# Branching of integer $l$ into $O$ and $T_d$: limits and scaling

An integer angular momentum $l$ carries a representation $D^{(l)}$ of dimension $2l+1$, which splits into irreducible representations (irreps) of the octahedral rotation group $O$. The labels of the resulting levels are fixed by $l$ and, in the tetrahedral group $T_d$, by parity. For the $^4F$ and $^4P$ terms of a $d^7$ ion, such as Co²⁺ on a zinc site of ZnS, the spacing of the levels brings in a second dimensionless parameter, the ratio $\eta$ of the field splitting to the term separation.

## The branching rule

A rotation by $\theta$ multiplies the state $|l,m\rangle$, quantised along the rotation axis, by $e^{-im\theta}$. Summing over $m$ gives the character

$$\chi_l(\theta)=\frac{\sin[(l+\tfrac12)\theta]}{\sin(\theta/2)},\qquad \chi_l(0)=2l+1 .$$

The following character table fixes our labels for both groups. The column of the identity gives the dimension $d_\Gamma$ of each irrep $\Gamma$.

| Class in $O$ | $1$ | $8C_3$ | $3C_2$ | $6C_4$ | $6C_2'$ |
|---|---|---|---|---|---|
| Class in $T_d$ | $1$ | $8C_3$ | $3C_2$ | $6S_4$ | $6\sigma_d$ |
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | 1 | −1 | −1 |
| $E$ | 2 | −1 | 2 | 0 | 0 |
| $T_1$ | 3 | 0 | −1 | 1 | −1 |
| $T_2$ | 3 | 0 | −1 | −1 | 1 |

Three nonzero angles occur in $O$, and their characters are periodic in $l$:

- $a_l=\chi_l(2\pi/3)=1,0,-1$ for $l=0,1,2$ modulo 3.
- $b_l=\chi_l(\pi)=(-1)^l$.
- $c_l=\chi_l(\pi/2)=1,1,-1,-1$ for $l=0,1,2,3$ modulo 4.

By character orthogonality, the multiplicity of $\Gamma$ is the average of $\chi_l\chi_\Gamma$ over the 24 group elements. Separating the identity from the rest gives

$$n_\Gamma(l)=\frac{d_\Gamma(2l+1)+r_\Gamma(l)}{24}.\tag{1}$$

The remainders $r_\Gamma$ are listed below. Since $a_l$, $b_l$ and $c_l$ have modulus at most 1, the sum $K_\Gamma$ of the moduli of their coefficients bounds $|r_\Gamma|$. The last column is the crossover derived in the section on large $l$.

| $\Gamma$ | $r_\Gamma(l)$ | $K_\Gamma$ | $K_\Gamma/d_\Gamma$ | $l^*_\Gamma$ |
|---|---|---|---|---|
| $A_1$ | $8a_l+9b_l+6c_l$ | 23 | 23 | 11 |
| $A_2$ | $8a_l-3b_l-6c_l$ | 17 | 17 | 8 |
| $E$ | $-8a_l+6b_l$ | 14 | 7 | 3 |
| $T_1$ | $-9b_l+6c_l$ | 15 | 5 | 2 |
| $T_2$ | $3b_l-6c_l$ | 9 | 3 | 1 |

## Small $l$

Equation (1) gives:

| $l$ | Content in $O$ |
|---|---|
| 0 | $A_1$ |
| 1 | $T_1$ |
| 2 | $E+T_2$ |
| 3 | $A_2+T_1+T_2$ |
| 4 | $A_1+E+T_1+T_2$ |
| 5 | $E+2T_1+T_2$ |
| 6 | $A_1+A_2+E+T_1+2T_2$ |

Splitting begins at $l=2$. Up to $l=4$ no irrep repeats, so symmetry fixes the eigenspaces of a cubic perturbation within the multiplet. At $l=5$ the two copies of $T_1$ require the first $2\times2$ diagonalisation, and at $l=6$ all five irreps appear together for the first time.

## Large $l$ and the crossover

The periods 3, 2 and 4 have the least common multiple 12. Raising $l$ by 12 therefore leaves $r_\Gamma$ unchanged and adds $d_\Gamma$ to each multiplicity:

$$D^{(l+12)}=D^{(l)}+D^{\rm reg},\qquad D^{\rm reg}=A_1+A_2+2E+3T_1+3T_2 .$$

Here $D^{\rm reg}$ is the regular representation of $O$, which contains each irrep as often as its dimension.

For the three nonzero angles, $12\theta$ is a multiple of $2\pi$, so $\chi_{11-l}(\theta)=-\chi_l(\theta)$. The two dimensions add up to 24, and hence

$$D^{(l)}+D^{(11-l)}=D^{\rm reg},\qquad 0\le l\le 11 .$$

These two relations extend the table to every integer $l\ge0$. The second also shows that $r_\Gamma$ averages to zero over a period.

The fraction of the $2l+1$ states that belong to $\Gamma$ is

$$\frac{d_\Gamma n_\Gamma}{2l+1}=\frac{d_\Gamma^2}{24}\left[1+\frac{r_\Gamma(l)}{d_\Gamma(2l+1)}\right].$$

It tends to $d_\Gamma^2/24$, with an oscillating relative correction bounded by $K_\Gamma/[d_\Gamma(2l+1)]$. This bound is below one tenth from $l=$ 15 onward for $T_2$, and from $l=$ 115 onward for $A_1$.

The crossover $l^*_\Gamma$ lies where the bound equals 1, at $2l^*_\Gamma+1=K_\Gamma/d_\Gamma$. Above it the bracket is positive, so $\Gamma$ must occur. At $l^*_\Gamma$ itself, substitution gives $r_\Gamma=-K_\Gamma$ for each of the five irreps. Thus $l^*_\Gamma$ is the last $l$ from which $\Gamma$ is absent, and every $l\ge12$ contains all five.

## From $O$ to $T_d$

Each improper element of $T_d$ is the inversion times a rotation of $O$: the class $S_4$ corresponds to $C_4$, and $\sigma_d$ to $C_2'$. On a multiplet of parity $p=\pm1$, the characters of these two classes are $p\,c_l$ and $p\,b_l$.

For even parity the $O$ labels carry over unchanged. For odd parity the character is multiplied by that of $A_2$, which interchanges $A_1\leftrightarrow A_2$ and $T_1\leftrightarrow T_2$ and leaves $E$ as it is.

The parity of a many-electron term is $(-1)^{\sum_i l_i}$, summed over the electrons, whatever its total orbital momentum $L$. Every term of $d^7$ is therefore even. Applying the table with $l=L$ gives

$$^4F\to{}^4A_2+{}^4T_1+{}^4T_2,\qquad {}^4P\to{}^4T_1 .$$

The electric dipole operator is an odd $l=1$ object and transforms as $T_2$. The magnetic dipole operator is even and transforms as $T_1$. Since $A_2\times T_2=T_1$ and $A_2\times T_1=T_2$, symmetry forbids the electric dipole transition $^4A_2\to{}^4T_2$ and the magnetic dipole transitions $^4A_2\to{}^4T_1$. The electric dipole transitions $^4A_2\to{}^4T_1$ are permitted by $T_d$, but need an admixture of odd configurations, because their matrix elements within $d^7$ vanish by parity.

## Energy scales and dimensional analysis

The model is a pure $d^7$ configuration with one radial function, a rotationally invariant electron repulsion and a static one-electron field of $T_d$ symmetry. It contains no spin–orbit coupling. The repulsion places $^4P$ at an energy $G>0$ above $^4F$.

A spherical harmonic of rank $k$ in the field has parity $(-1)^k$. It can form a $T_d$ invariant if its $O$ content includes $A_1$ for even $k$, or $A_2$ for odd $k$. Up to $k=4$ this selects $k=0,3,4$. Within the $d$ shell, odd ranks vanish by parity and ranks above 4 by the triangle rule, while $k=0$ shifts all levels equally.

One parameter remains: the splitting $\Delta$ between the $e$ and $t_2$ orbitals. We take $\Delta>0$, with $e$ at $-3\Delta/5$ and $t_2$ at $2\Delta/5$. The quartet states involve only the two energies $G$ and $\Delta$, so each quartet excitation energy is $G$ times a function of

$$\eta=\Delta/G .$$

To connect $\eta$ with lengths, place four point charges $-Zq_e$ at distance $R$ along alternate body diagonals of a cube, outside the electron density. Here $q_e$ is the elementary charge and $Z>0$. The rank-4 part of the Legendre expansion of an electron's potential energy is

$$V_4=-\frac{35}{9}\,\frac{Zq_e^2}{4\pi\varepsilon_0R^5}\left(x^4+y^4+z^4-\tfrac35r^4\right).$$

The bracket averages to $\tfrac{4}{35}\langle r^4\rangle$ in an $e$ orbital and to $-\tfrac{8}{105}\langle r^4\rangle$ in a $t_2$ orbital, so

$$\Delta=\frac{20}{27}\,\frac{Zq_e^2\langle r^4\rangle}{4\pi\varepsilon_0R^5}.$$

For a radial function of fixed shape and size $\rho$, $\langle r^4\rangle\propto\rho^4$ and $G\propto q_e^2/(4\pi\varepsilon_0\rho)$. In the point-charge model, therefore, $\eta\propto Z(\rho/R)^5$.

## The quartet energies

In the states with spin projection $3/2$, five electrons fill the spin-up shell, which is totally symmetric and has zero field energy. The two spin-down electrons form ten antisymmetric orbital states:

| Spin-down pair | Full configuration | Irreps | Field energy |
|---|---|---|---|
| $e^2$ | $e^4t_2^3$ | $A_2$ | $-6\Delta/5$ |
| $e\,t_2$ | $e^3t_2^4$ | $T_1+T_2$ | $-\Delta/5$ |
| $t_2^2$ | $e^2t_2^5$ | $T_1$ | $4\Delta/5$ |

The irreps $A_2$ and $T_2$ occur once, so both are pure $^4F$ at every $\eta$. Measuring energies $W$ from $^4A_2$, the $^4T_2$ level lies at $W_2=\Delta$.

On the two $T_1$ states the field has trace $3\Delta/5$ and determinant $-4\Delta^2/25$. In the basis $({}^4F,{}^4P)$ its $^4P$ diagonal element vanishes, since a rank-4 operator cannot connect $L=1$ with itself. The trace then makes the $^4F$ element $3\Delta/5$, and the determinant gives the off-diagonal element the modulus $2\Delta/5$. Choosing that element positive, and adding the repulsion and the shift of origin $6\Delta/5$, we obtain

$$H_{T_1}=G\begin{pmatrix}9\eta/5&2\eta/5\\2\eta/5&1+6\eta/5\end{pmatrix}.$$

Its eigenvalues are

$$\frac{W_\pm}{G}=\frac{1+3\eta\pm s}{2},\qquad s=\sqrt{1-\tfrac65\eta+\eta^2}.\tag{2}$$

Because $s>0$ and $(1+\eta)^2-s^2=16\eta/5$, the order $0<W_2<W_-<W_+$ holds for every $\eta>0$.

Let $w_P$ be the weight of $^4P$ in the lower $T_1$ state, and $w_t$ the weight of $e^2t_2^5$. The Hellmann–Feynman theorem gives $\partial W_-/\partial G=w_P$ and $\partial W_-/\partial\Delta=1+w_t$, so

$$w_P=\frac12\left(1-\frac{1-3\eta/5}{s}\right),\qquad w_t=\frac12\left(1-\frac{\eta-3/5}{s}\right).$$

The identity $s(\eta)=\eta\,s(1/\eta)$ implies $w_t(\eta)=w_P(1/\eta)$, and it turns a weak-field expansion into a strong-field one.

## Weak field: $\eta\ll1$

The binomial series gives $s=1-\tfrac35\eta+\tfrac{8}{25}\eta^2+\tfrac{24}{125}\eta^3+O(\eta^4)$, and hence

$$\frac{W_-}{G}=\frac95\eta-\frac{4}{25}\eta^2-\frac{12}{125}\eta^3+O(\eta^4),$$

$$\frac{W_+}{G}=1+\frac65\eta+\frac{4}{25}\eta^2+\frac{12}{125}\eta^3+O(\eta^4).$$

To first order the three levels of $^4F$ lie at $0$, $\Delta$ and $9\Delta/5$. The leading correction is the repulsion of the two $T_1$ levels, each of which moves by $4\Delta^2/(25G)$. The weights are $w_P=4\eta^2/25+O(\eta^3)$ and $w_t=4/5-8\eta/25+O(\eta^2)$. In this limit the lower $T_1$ state has a definite $L$ and a mixed configuration.

## Strong field: $\eta\gg1$

The identity for $s$ gives $s=\eta-\tfrac35+\tfrac{8}{25\eta}+O(\eta^{-2})$, so

$$\frac{W_-}{G}=\eta+\frac45-\frac{4}{25\eta}+O(\eta^{-2}),\qquad \frac{W_+}{G}=2\eta+\frac15+\frac{4}{25\eta}+O(\eta^{-2}).$$

The leading terms count one and two electrons promoted from $e$ to $t_2$. The gap $W_--W_2$ saturates at $4G/5$, and the level repulsion falls as $4G^2/(25\Delta)$. The weights are $w_t=4/(25\eta^2)+O(\eta^{-3})$ and $w_P=4/5-8/(25\eta)+O(\eta^{-2})$. The lower $T_1$ state now has a definite configuration and a mixed $L$.

The plot below shows the three excited quartet levels in units of $G$ against $\eta$, together with the weak-field line $9\eta/5$ and the strong-field line $\eta+4/5$ for the lower $^4T_1$ level. The two lines cross at $\eta=1$. The full result $W_-/G$ stays below both and bends from the first to the second, so that at large $\eta$ it runs parallel to the $^4T_2$ level, while $W_+$ rises about twice as steeply.

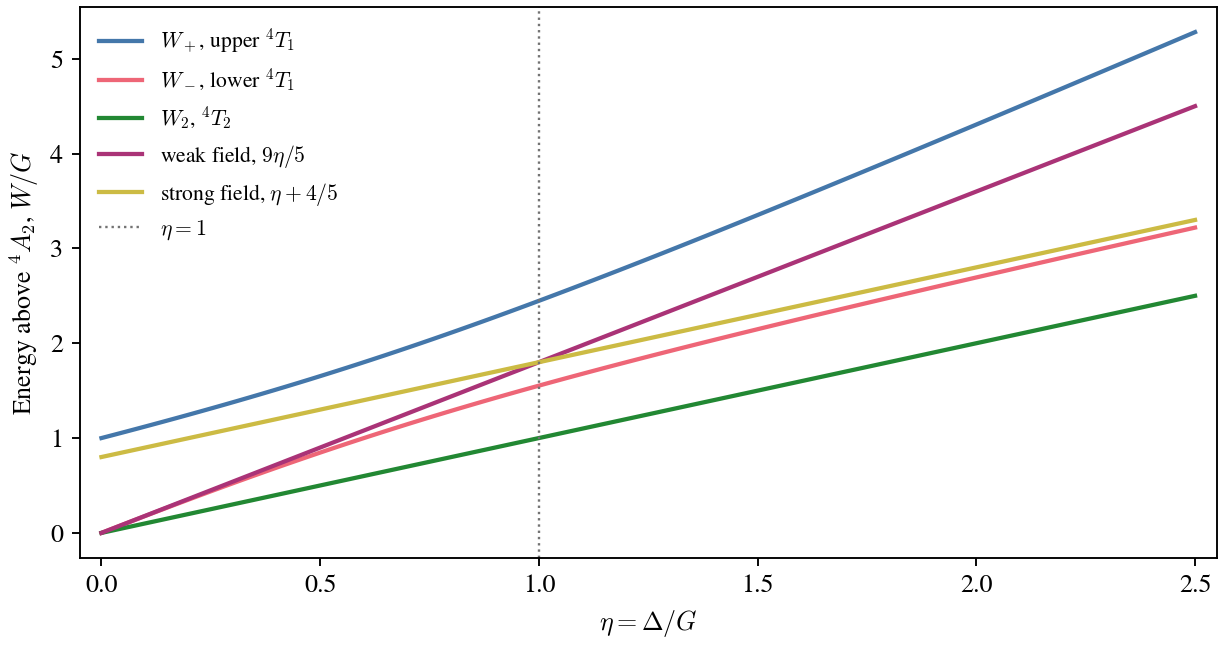

## The crossover in $\eta$

Writing $s^2=(\eta-\tfrac35)^2+(\tfrac45)^2$ and using the weights locates three points.

- **At $\eta=3/5$** the gap $W_+-W_-=Gs$ reaches its minimum $4G/5$, and the two configurations mix equally.
- **At $\eta=1$** the two expansions exchange their ranges of convergence. The branch points of $s$ are $\eta=(3\pm4i)/5$, both of modulus 1. The weak-field series therefore converges for $\eta<1$ and the strong-field series for $\eta>1$.
- **At $\eta=5/3$** the terms $^4F$ and $^4P$ mix equally.

## Numbers for a model of Co²⁺ in ZnS

We take a $d^7$ ion in $T_d$ with the assumed parameters $\Delta=$ 0.45 eV and $G=$ 1.2 eV. All results below belong to this model and are not measured properties of ZnS:Co. The ratio is $\eta=$ 0.375, below all three crossover points, so the weak-field series converges and the strong-field series diverges.

The $^4T_2$ level lies at 0.45 eV. The two $^4T_1$ levels are:

| Evaluation | $W_-$ (eV) | $W_+$ (eV) |
|---|---|---|
| Through order $\eta$ | 0.8100 | 1.7400 |
| Through order $\eta^2$ | 0.7830 | 1.7670 |
| Through order $\eta^3$ | 0.7769 | 1.7731 |
| Equation (2) | 0.7764 | 1.7736 |

The full level repulsion moves each $T_1$ level by 33.6 meV, of which the leading term supplies 27 meV. The ratio $W_-/W_2$ is 1.73, between its weak-field limit $9/5$ and its strong-field limit 1.

To express the crossovers as distances, let $\Delta$ follow the point-charge law $R^{-5}$ at fixed $G$, with the assumed value at $R=R_0$. A ratio $\eta$ is then reached at $R/R_0=(\eta_0/\eta)^{1/5}$, where $\eta_0$ is the model's ratio.

| $\eta$ | $R/R_0$ | $W_-/G$ | $W_+/G$ | $w_P$ | $w_t$ |
|---|---|---|---|---|---|
| 0.375 | 1 | 0.647 | 1.478 | 0.034 | 0.635 |
| $3/5$ | 0.910 | 1.000 | 1.800 | 0.100 | 0.500 |
| $1$ | 0.822 | 1.553 | 2.447 | 0.276 | 0.276 |
| $5/3$ | 0.742 | 2.333 | 3.667 | 0.500 | 0.100 |

At $R_0$ the lower $T_1$ state is 96.6 % $^4F$. More than half of its weight lies in $e^2t_2^5$, although it tends to $e^3t_2^4$ in the strong-field limit.

The response to a small change of $R$ follows from $\partial W_-/\partial\Delta=1+w_t$ and the trace relation $W_++W_-=G+3\Delta$:

$$\frac{d\ln W_2}{d\ln R}=-5,\qquad \frac{d\ln W_-}{d\ln R}=-\frac{5\Delta(1+w_t)}{W_-},\qquad \frac{d\ln W_+}{d\ln R}=-\frac{5\Delta(2-w_t)}{W_+}.$$

At $R_0$ the last two slopes are −4.74 and −1.73. At this distance the upper $^4T_1$ level therefore has the smallest relative response of the three.